Dear colleague,

Two electrons in two equivalent orbitals, treated with the neglect of diatomic differential overlap (NDDO), have four energy levels that can be written in closed form. I derive them here by full configuration interaction (CI), that is, by diagonalising the Hamiltonian among all two-electron states that the two orbitals allow. I then follow the levels as the coupling between the orbitals is switched off, first by pulling the bond apart and then by twisting it, and finish with numbers for a model of ethylene twisted to a right angle.

## Premises and notation

**1. Two active electrons.** The nuclei are fixed, and the Hamiltonian is nonrelativistic and independent of spin. All other electrons are frozen in a closed shell that has the symmetry of the nuclear frame. Together with the nuclei they form the cores, which supply a one-electron operator $\hat h$ and a constant energy $E_c$. With $e$ the elementary charge, the active electrons have the Hamiltonian

$$\hat H=\hat h(1)+\hat h(2)+\frac{e^2}{4\pi\varepsilon_0 r_{12}},$$

and a total energy is an eigenvalue of $\hat H$ plus $E_c$.

**2. Two orbitals.** The active electrons occupy two real orbitals, $\chi_1$ on atom 1 and $\chi_2$ on atom 2. The orbitals are treated as orthonormal, so the overlap matrix in the eigenvalue problem is the unit matrix.

**3. Equivalent centres.** A symmetry operation exchanges the two orbitals. The elements $H_{ij}=\langle\chi_i|\hat h|\chi_j\rangle$ then obey $H_{11}=H_{22}$. The off-diagonal element $H_{12}=H_{21}=b$ is the resonance integral. Reversing the sign of $\chi_2$ reverses that of $b$, and I choose the sign so that $b\le 0$.

**4. NDDO.** I write the two-electron integrals in charge-cloud notation,

$$(ij|kl)=\iint \chi_i(\mathbf r_1)\chi_j(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\chi_k(\mathbf r_2)\chi_l(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

NDDO sets an integral to zero whenever either electron's cloud is a product of orbitals on different atoms. With one orbital on each atom, this removes every integral containing $\chi_1\chi_2$ and leaves

$$(11|11)=(22|22)=g,\qquad (11|22)=(22|11)=\gamma .$$

**5. Order of the repulsions.** Two electrons on the same atom repel each other more strongly than two on different atoms: $g>\gamma$.

It is convenient to define

$$K=\frac{g-\gamma}{2}>0,\qquad \bar E=2H_{11}+\frac{g+\gamma}{2},\qquad W=\sqrt{4b^2+K^2}. \tag{1}$$

## The CI matrix

Two orbitals give four spin orbitals, in which two electrons can be placed in $\binom{4}{2}=6$ ways. Because $\hat H$ contains no spin, each eigenstate can be taken as a spatial function times a spin function. The Pauli principle pairs a spatial function that is symmetric under exchange of the electrons with the singlet spin function, and an antisymmetric one with any of the three triplet spin functions. It is therefore sufficient to diagonalise $\hat H$ among the four orthonormal spatial products

$$|ij\rangle=\chi_i(\mathbf r_1)\chi_j(\mathbf r_2)$$

and to attach the spin afterwards.

The operator $\hat h(1)$ acts on the first factor and leaves an overlap of the second factors, and $\hat h(2)$ does the reverse. By premise 2,

$$\langle ij|\hat H|kl\rangle=H_{ik}\,\delta_{jl}+\delta_{ik}\,H_{jl}+(ik|jl). \tag{2}$$

By premise 4 the last term vanishes unless $i=k$ and $j=l$, so the repulsion is diagonal in this basis. It equals $g$ when both electrons are on one atom and $\gamma$ when they are on different atoms. The one-electron terms add $2H_{11}$ to each diagonal element, and they give $b$ between two products that differ in the position of one electron. Products that differ in the positions of both electrons are uncoupled. In the order $|11\rangle,|12\rangle,|21\rangle,|22\rangle$ the matrix is

$$\mathbf H=2H_{11}\mathbf 1+\begin{pmatrix} g&b&b&0\\ b&\gamma&0&b\\ b&0&\gamma&b\\ 0&b&b&g\end{pmatrix}. \tag{3}$$

## Reduction by symmetry

This matrix is unchanged when the two electrons are exchanged and when the two atoms are exchanged. I therefore use combinations that are even or odd under each operation:

$$C=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad T=\frac{|12\rangle-|21\rangle}{\sqrt2},\qquad I_\pm=\frac{|11\rangle\pm|22\rangle}{\sqrt2}.$$

The functions $C$ and $T$ are covalent, with one electron on each atom. The functions $I_\pm$ are ionic, with both electrons on the same atom. Under exchange of the electrons $T$ changes sign, so it is the triplet, while $C$, $I_+$ and $I_-$ are singlets. Three triplet components and three singlets account for all six states.

The columns of (3) give

$$\hat H|11\rangle=(2H_{11}+g)|11\rangle+b\,(|12\rangle+|21\rangle),$$

$$\hat H|12\rangle=(2H_{11}+\gamma)|12\rangle+b\,(|11\rangle+|22\rangle),$$

and two more equations with the labels 1 and 2 interchanged. When I subtract the members of each pair, the terms in $b$ cancel:

$$\hat H\,T=(2H_{11}+\gamma)\,T,\qquad \hat H\,I_-=(2H_{11}+g)\,I_-. \tag{4}$$

Thus $T$ and $I_-$ are eigenfunctions for every value of $b$. When I add the members of each pair, the terms in $b$ double:

$$\hat H\,C=(2H_{11}+\gamma)\,C+2b\,I_+,\qquad \hat H\,I_+=(2H_{11}+g)\,I_++2b\,C. \tag{5}$$

## The four levels

From (1), $2H_{11}+\gamma=\bar E-K$ and $2H_{11}+g=\bar E+K$. The block that remains to be diagonalised, in the order $C,I_+$, is then

$$\mathbf H_{\text{even}}=\bar E\,\mathbf 1+\begin{pmatrix}-K&2b\\ 2b&K\end{pmatrix}. \tag{6}$$

Its secular equation is

$$(\bar E-K-E)(\bar E+K-E)-4b^2=(\bar E-E)^2-K^2-4b^2=0,$$

with the roots $E=\bar E\mp W$. I label the lower root N, the triplet T, the ionic singlet $I_-$ V, and the upper root Z. The complete spectrum is

$$\boxed{\begin{aligned}E_N&=2H_{11}+\tfrac12(g+\gamma)-\sqrt{4b^2+K^2},\\ E_T&=2H_{11}+\gamma,\\ E_V&=2H_{11}+g,\\ E_Z&=2H_{11}+\tfrac12(g+\gamma)+\sqrt{4b^2+K^2}.\end{aligned}} \tag{7}$$

These formulas hold under premises 1 to 5 for any ratio of $|b|$ to $K$. Since $W\ge K>0$, the order is $E_N\le E_T<E_V\le E_Z$, with the equalities at $b=0$. For $b\ne0$ the ground state is therefore the singlet N. The triplet and the ionic singlet are separated by

$$E_V-E_T=g-\gamma, \tag{8}$$

which does not contain the resonance integral.

For comparison with a spectrum you need the vertical excitation energies from N, that is, the energy differences at one fixed geometry. Both $H_{11}$ and $E_c$ cancel from them:

$$\Delta_T=W-K,\qquad \Delta_V=W+K,\qquad \Delta_Z=2\sqrt{4b^2+K^2}. \tag{9}$$

The product of the first two is $W^2-K^2=4b^2$. Hence

$$g-\gamma=\Delta_V-\Delta_T,\qquad |b|=\tfrac12\sqrt{\Delta_T\Delta_V},\qquad \Delta_Z=\Delta_T+\Delta_V .$$

If you assign three excitation energies to these states, two of them fix $K$ and $|b|$, and the third tests the premises.

To find the ground-state wavefunction, define an angle $\theta$ with $0\le\theta<\pi/4$ by

$$\cos2\theta=\frac KW,\qquad \sin2\theta=-\frac{2b}{W}=\frac{2|b|}{W}.$$

The traceless part of (6) becomes

$$-W\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.$$

By the subtraction formulas for sine and cosine, the matrix in parentheses maps the vector $(\cos\theta,\sin\theta)$ onto itself. This vector therefore belongs to $\bar E-W$, and the vector orthogonal to it belongs to $\bar E+W$:

$$\Psi_N=\cos\theta\;C+\sin\theta\;I_+,\qquad \Psi_Z=-\sin\theta\;C+\cos\theta\;I_+ . \tag{10}$$

The probability of finding both electrons on the same atom in the ground state, its ionic weight, is

$$w=\sin^2\theta=\frac12\left(1-\frac KW\right). \tag{11}$$

It tends to $1/2$ as $|b|/K\to\infty$ and to zero as $b\to0$.

## The same states in molecular orbitals

The orbitals $\phi_\pm=(\chi_1\pm\chi_2)/\sqrt2$ diagonalise $\hat h$ with the energies $H_{11}\pm b$, so $\phi_+$ is the bonding orbital. When the cloud $\chi_1\chi_2$ is dropped, as premise 4 requires in the repulsion integrals, their products reduce to

$$\phi_+^2,\ \phi_-^2\to\tfrac12(\chi_1^2+\chi_2^2),\qquad \phi_+\phi_-\to\tfrac12(\chi_1^2-\chi_2^2).$$

Every Coulomb integral between these orbitals is then $\tfrac14(2g+2\gamma)=(g+\gamma)/2$. Their exchange integral is $\tfrac14(2g-2\gamma)=K$, which gives $K$ its meaning.

Multiplying out the products of molecular orbitals, in the same notation as before, gives

$$|{+}{+}\rangle=\frac{I_++C}{\sqrt2},\qquad |{-}{-}\rangle=\frac{I_+-C}{\sqrt2},$$

$$\frac{|{+}{-}\rangle+|{-}{+}\rangle}{\sqrt2}=I_-,\qquad \frac{|{-}{+}\rangle-|{+}{-}\rangle}{\sqrt2}=T .$$

The second line shows that V and T are the open-shell singlet and triplet with one electron in each molecular orbital. Their splitting (8) is twice the exchange integral. The first line, combined with (6), gives the two closed-shell configurations the energies $\bar E+2b$ and $\bar E-2b$ and the coupling $K$. The eigenvalues of that block are again $\bar E\mp W$.

In terms of these configurations the ground state is

$$\Psi_N=\frac{\cos\theta+\sin\theta}{\sqrt2}\,|{+}{+}\rangle-\frac{\cos\theta-\sin\theta}{\sqrt2}\,|{-}{-}\rangle .$$

Each configuration puts two electrons into one orbital, so the occupation numbers are twice the squared coefficients:

$$n_\pm=1\pm\sin2\theta=1\pm\frac{2|b|}{W}. \tag{12}$$

To see what the second configuration contributes, restrict both electrons to one real orbital $\chi_1\cos t+\chi_2\sin t$. The expectation value of (3) is

$$E(t)=2H_{11}+2b\sin2t+g(\cos^4t+\sin^4t)+2\gamma\cos^2t\,\sin^2t .$$

With $\cos^4t+\sin^4t=1-\tfrac12\sin^{2}(2t)$ this becomes

$$E(t)=2H_{11}+g+2b\sin(2t)-K\sin^{2}(2t) .$$

For $b\le0$ and $K>0$, both terms that depend on $t$ take their lowest values at $t=\pi/4$, where the orbital is $\phi_+$. The restricted Hartree–Fock (RHF) energy and its excess over the CI energy are therefore

$$E_{\text{RHF}}=\bar E-2|b|,\qquad E_{\text{RHF}}-E_N=W-2|b|=\frac{K^2}{W+2|b|}. \tag{13}$$

At fixed $K$ the excess grows as $|b|$ falls, and it reaches $K$ at $b=0$.

## Vanishing coupling and dissociation

As $b\to0$ at fixed $K$, we have $W\to K$ and $\theta\to0$. The ground state becomes the covalent singlet $C$, an equal mixture of the two closed-shell configurations with $n_+=n_-=1$. Its distance from the triplet is

$$\Delta_T=\frac{4b^2}{W+K}\le\frac{2b^2}{K}=\frac{4b^2}{g-\gamma}, \tag{14}$$

and the ratio of $\Delta_T$ to this bound tends to one in the limit. The RHF function $|{+}{+}\rangle$ keeps an ionic weight of $1/2$ for every $b$. At $b=0$ its ionic half costs $g-\gamma$ more than its covalent half, which accounts for the excess $K$ in (13).

To discuss dissociation I need the dependence on the distance $R$ between the atoms, and I add a premise for it. Each core carries one positive charge and attracts an electron on the other atom with the energy $-\gamma$. The two cores repel each other with the energy $\gamma$ plus a short-range term $f(R)$:

$$H_{11}=U-\gamma,\qquad E_c=\gamma+f .$$

Here $U$ is the energy of one electron on an isolated core, and the zero of energy is that of the separated bare cores. The quantities $U$ and $g$ are constants, while $b$, $\gamma$ and $f$ tend to zero as $R\to\infty$. An isolated fragment with zero, one or two active electrons then has the energy $0$, $U$ or $2U+g$.

Substitution gives $\bar E+E_c=2U+f+K$, and $K\to g/2$ at large distance. The total energies and their limits are

$$\begin{aligned}E_N+E_c&=2U+f+K-W&&\to\ 2U,\\ E_T+E_c&=2U+f&&\to\ 2U,\\ E_V+E_c&=2U+f+g-\gamma&&\to\ 2U+g,\\ E_Z+E_c&=2U+f+K+W&&\to\ 2U+g,\\ E_{\text{RHF}}+E_c&=2U+f+K-2|b|&&\to\ 2U+g/2 .\end{aligned}$$

The states N and T go to two neutral fragments, and V and Z go to a cation and an anion. In this sense the CI dissociates correctly: each of its limits is a sum of fragment energies of the same model. The RHF limit lies $g/2$ above the two neutral fragments.

## Twisting ethylene

Twisting takes $b$ to zero while the atoms stay close together. Put the C–C bond along $z$, and keep the two CH₂ groups planar, identical and symmetric about this axis. On each carbon take as the active orbital the $p$ orbital normal to its own CH₂ plane. For a twist angle $\varphi$,

$$\chi_1=p_x^{(1)},\qquad \chi_2=p_x^{(2)}\cos\varphi+p_y^{(2)}\sin\varphi .$$

Consider the axis through the midpoint of the bond that bisects the directions of the two orbitals. A half turn about it exchanges the two groups and the two orbitals, so premise 3 holds at every angle.

I take the resonance integral to be proportional to the overlap of the underlying atomic orbitals; this rule fixes $b$, and the overlap matrix in the eigenvalue problem remains the unit matrix. The overlap of $p_x^{(1)}$ with $p_y^{(2)}$ vanishes because its integrand is odd in $y$. At fixed bond length, therefore,

$$b=b_0\cos\varphi , \tag{15}$$

where $b_0<0$ is the value for the planar molecule. Beyond a right angle I reverse $\chi_2$ to keep $b\le0$, which leaves (7) unchanged.

The cloud $\chi_2^2$ contains the one-centre product $p_x^{(2)}p_y^{(2)}$, which NDDO retains. Its repulsion with $\chi_1^2$ is zero, again because the integrand is odd in $y$. The other two terms give

$$\gamma=\gamma_\parallel\cos^2\varphi+\gamma_\perp\sin^2\varphi ,$$

where $\gamma_\parallel$ and $\gamma_\perp$ are the repulsions between parallel and perpendicular $p$ orbitals on the two atoms. At $\varphi=\pi/2$ the spectrum (7) collapses into two degenerate pairs of levels,

$$E_N=E_T=2H_{11}+\gamma_\perp,\qquad E_V=E_Z=2H_{11}+g . \tag{16}$$

Close to this geometry, at $\varphi=\pi/2+\epsilon$, equations (14) and (15) give $\Delta_T=2b_0^2\epsilon^2/K+O(\epsilon^4)$, with $K$ taken at the right angle. If $H_{11}$ and $E_c$ vary smoothly with the angle, the CI ground-state energy is smooth there, because the argument of the square root in (7) stays positive. The RHF energy contains the term $-2|b_0|\,|\sin\epsilon|$ and has a cusp.

At the right angle, symmetry also shows which premises are responsible for (16). The reflection $x\to-x$ leaves the first CH₂ group in place and exchanges the hydrogen atoms of the second. It reverses $\chi_1$ and preserves $\chi_2$. The overlap, the element $H_{12}$ and the integrals $(11|12)$ and $(22|12)$ all change sign under it and must vanish. At this geometry the orbitals are thus orthogonal without any correction, and $b=0$ follows without the proportionality rule.

One integral dropped by NDDO survives the reflection, namely $X=(12|12)$. It is the Coulomb self-energy of the real cloud $\chi_1\chi_2$ and is therefore positive. If it is restored in (2), it couples $|12\rangle$ to $|21\rangle$ and $|11\rangle$ to $|22\rangle$. The functions $C$ and $I_+$ then rise by $X$, while $T$ and $I_-$ fall by $X$. Within the two-orbital space, the degeneracies in (16) are consequently a result of premise 4, whereas the splitting $E_V-E_T=g-\gamma_\perp$ is the same with or without $X$.

## Numbers for a twist of 90°

For a model of ethylene I assume a one-centre repulsion $g$ of 11 eV, a planar resonance integral $b_0$ of −2.5 eV and a bond length $R$ of 1.4 Å. I also assume that $R$, $H_{11}$ and $E_c$ do not change with the angle. All the numbers that follow belong to this model.

For the two-centre repulsion I assume the monopole form

$$\gamma_\parallel=\gamma_\perp=\gamma=\frac{e^2}{4\pi\varepsilon_0\sqrt{R^2+d^2}},\qquad d=\frac{e^2}{4\pi\varepsilon_0\,g}.$$

It equals $g$ at $R=0$, approaches Coulomb's law at large distance and satisfies premise 5 for every $R>0$. The assumed values give a length $d$ of 1.31 Å, a repulsion $\gamma$ of 7.51 eV and an exchange integral $K$ of 1.74 eV. Equations (9), (11), (12) and (15) then describe the approach to the perpendicular geometry:

| Twist | $\lvert b\rvert$ (eV) | $\Delta_T$ (eV) | $\Delta_V$ (eV) | $\Delta_Z$ (eV) | $w$ | $n_-$ |
|---|---|---|---|---|---|---|
| 0° | 2.50 | 3.55 | 7.04 | 10.59 | 0.335 | 0.056 |
| 30° | 2.17 | 2.92 | 6.41 | 9.34 | 0.313 | 0.072 |
| 60° | 1.25 | 1.30 | 4.79 | 6.10 | 0.214 | 0.180 |
| 80° | 0.43 | 0.20 | 3.69 | 3.90 | 0.052 | 0.554 |
| 90° | 0 | 0 | 3.49 | 3.49 | 0 | 1 |

In this model the triplet energy is independent of the angle, and N rises to meet it at the right angle. The CI barrier to twisting therefore equals the triplet excitation energy of the planar molecule,

$$E_N(\pi/2)-E_N(0)=\sqrt{4b_0^2+K^2}-K,$$

which is 3.55 eV. By (13), the RHF barrier is $2|b_0|$, or 5.00 eV. It is higher by 1.45 eV, because the RHF excess over the CI energy grows from 0.30 eV in the planar molecule to 1.74 eV in the perpendicular one.

Inserting the twist law (15) into the levels (7) and the RHF energy (13) gives the curves below, measured from $E_N(0)$ with $g$ held at 11 eV, $\gamma$ at 7.51 eV and $b_0$ at −2.5 eV. The levels T and V stay flat, while N rises smoothly to meet T and Z falls to meet V at 90°, forming the two degenerate pairs of (16). The RHF curve has its cusp there, a distance $K$ above the lower pair and midway between the two.

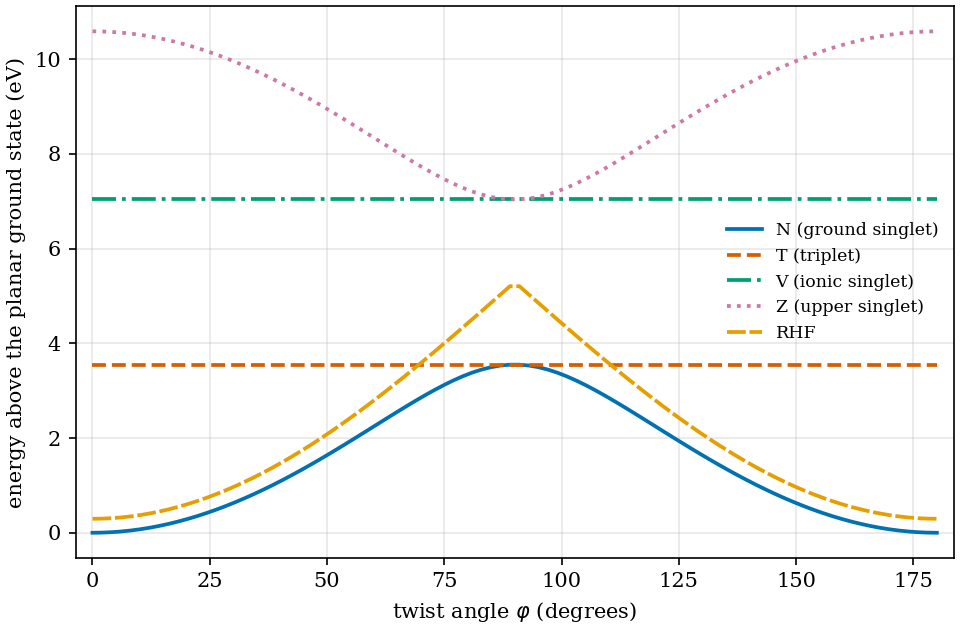

At 90° the model thus has a covalent singlet and a triplet of equal energy, each with one electron on each carbon atom. Both ionic singlets lie above them by $g-\gamma$, which is 3.49 eV.

With best regards,

Your colleague in theory